# Phosphorus tail after gas shut-off: limits and scaling

I let $z$ be the thickness grown since phosphine shut-off. The surface holds $N\theta$ phosphorus atoms per area, and the film takes up $\kappa\theta$ phosphorus atoms per silicon atom, with silicon density $n_{\rm Si}$. My premises are a dilute film, constant growth rate $R$ and constant $\kappa$, first-order desorption at rate constant $k_{\rm des}$, no supply after shut-off and no diffusion in the film. The reservoir balance is

$$N\frac{d\theta}{dt}=-\kappa n_{\rm Si}R\,\theta-k_{\rm des}N\theta .$$

With $dz=R\,dt$, the doping decays as $e^{-z/\Delta}$, where

$$\frac1\Delta=\frac{\kappa n_{\rm Si}}{N}+\frac{k_{\rm des}}{R}.$$

## Dimensional analysis

$\kappa$, $n_{\rm Si}$ and $N$ enter through one length, $\ell=N/(\kappa n_{\rm Si})$. The four quantities $\Delta,\ell,k_{\rm des},R$ carry two dimensions, which leaves two groups, $\Delta/\ell$ and $\Pi=k_{\rm des}\ell/R$:

$$\frac{\Delta}{\ell}=\frac1{1+\Pi}.$$

$\Pi$ is the ratio of desorption to incorporation, so $\Delta/\ell$ is also the fraction of the reservoir that ends up in the film.

## Regimes and crossovers

Expanding in $\Pi$ and in $1/\Pi$, I get

- **I, incorporation-limited** ($\Pi\ll1$): $\Delta\simeq\ell(1-\Pi)$
- **D, desorption-limited** ($\Pi\gg1$): $\Delta\simeq(R/k_{\rm des})(1-1/\Pi)$

Since $1-\Pi=(1-\Pi^2)/(1+\Pi)$, form I is low by the fraction $\Pi^2$. In the same way, form D is low by $\Pi^{-2}$.

Each crossover is at $\Pi=1$ with the other parameters fixed. There $\Delta$ is half of either leading term. The last column uses the model values given below.

| Parameter | Small | Large | Crossover | Model value |
|---|---|---|---|---|
| $\kappa$ | D | I | $k_{\rm des}N/(n_{\rm Si}R)$ | 0.00322 |
| $n_{\rm Si}$ | D | I | $k_{\rm des}N/(\kappa R)$ | 1.61 × 10²² cm⁻³ |
| $N$ | I | D | $\kappa n_{\rm Si}R/k_{\rm des}$ | 2.18 × 10¹⁵ cm⁻² |
| $k_{\rm des}$ | I | D | $R/\ell$ | 0.00214 s⁻¹ |
| $R$ | D | I | $k_{\rm des}\ell$ | 0.00965 nm/s |

The local exponent for growth rate is

$$\frac{d\ln\Delta}{d\ln R}=\frac{\Pi}{1+\Pi},$$

which runs from 1 at slow growth to 0 at fast growth.

For temperature I assume $k_{\rm des}=\nu e^{-E/k_BT}$ and hold $R$ and $\kappa$ fixed. Cooling leads to I, with a correction $-\Pi\propto e^{-E/k_BT}$. Heating leads towards D. If $\nu\ell>R$, the crossover is at

$$T^*=\frac{E}{k_B\ln(\nu\ell/R)}.$$

## Doped-to-undoped stack at 600 °C

All parameters here are assumed, so the results belong to the model:

- $n_{\rm Si}=$ 5 × 10²² cm⁻³, $N=$ 7 × 10¹⁴ cm⁻², $\kappa=$ 0.01
- $R=$ 0.03 nm/s, $\nu=$ 10¹³ s⁻¹, $E=$ 2.8 eV

I find $k_{\rm des}=$ 6.90 × 10⁻⁴ s⁻¹, $\ell=$ 14 nm and $\Pi=$ 0.322. Incorporation therefore removes more phosphorus than desorption does.

The tail length is $\Delta=$ 10.6 nm, with a decay time $\Delta/R=$ 353 s. Form I gives 9.50 nm, low by 10 %. A drop in doping by a factor of 1000 takes $\Delta\ln($1000$)=$ 73.2 nm of undoped growth.

Growing ten times faster gives $\Delta=$ 13.6 nm; ten times slower gives 3.32 nm. The temperature crossover is at 627 °C, above the deposition temperature.

The crossover in growth rate from regime D to regime I is shown by plotting $\Delta$ against $R$ together with the two leading terms, at 600 °C with $k_{\rm des}=$ 6.90 × 10⁻⁴ s⁻¹ and $\ell=$ 14 nm held fixed. The full result follows $R/k_{\rm des}$ at slow growth and levels off towards $\ell$ at fast growth. The leading terms meet at $R=$ 0.00965 nm/s, where $\Delta$ is half of either.

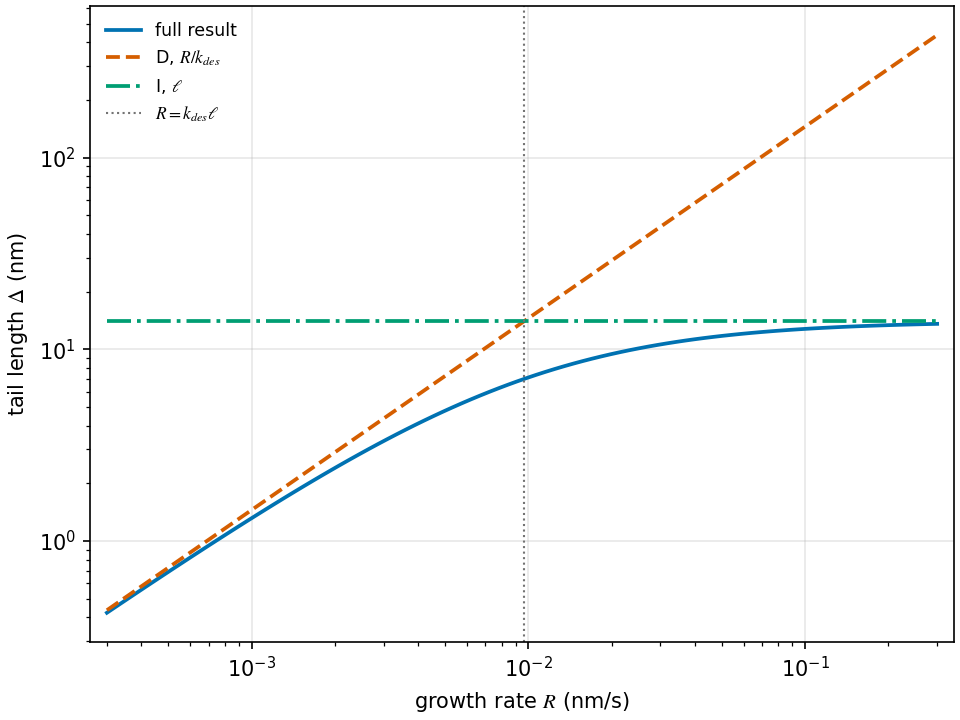

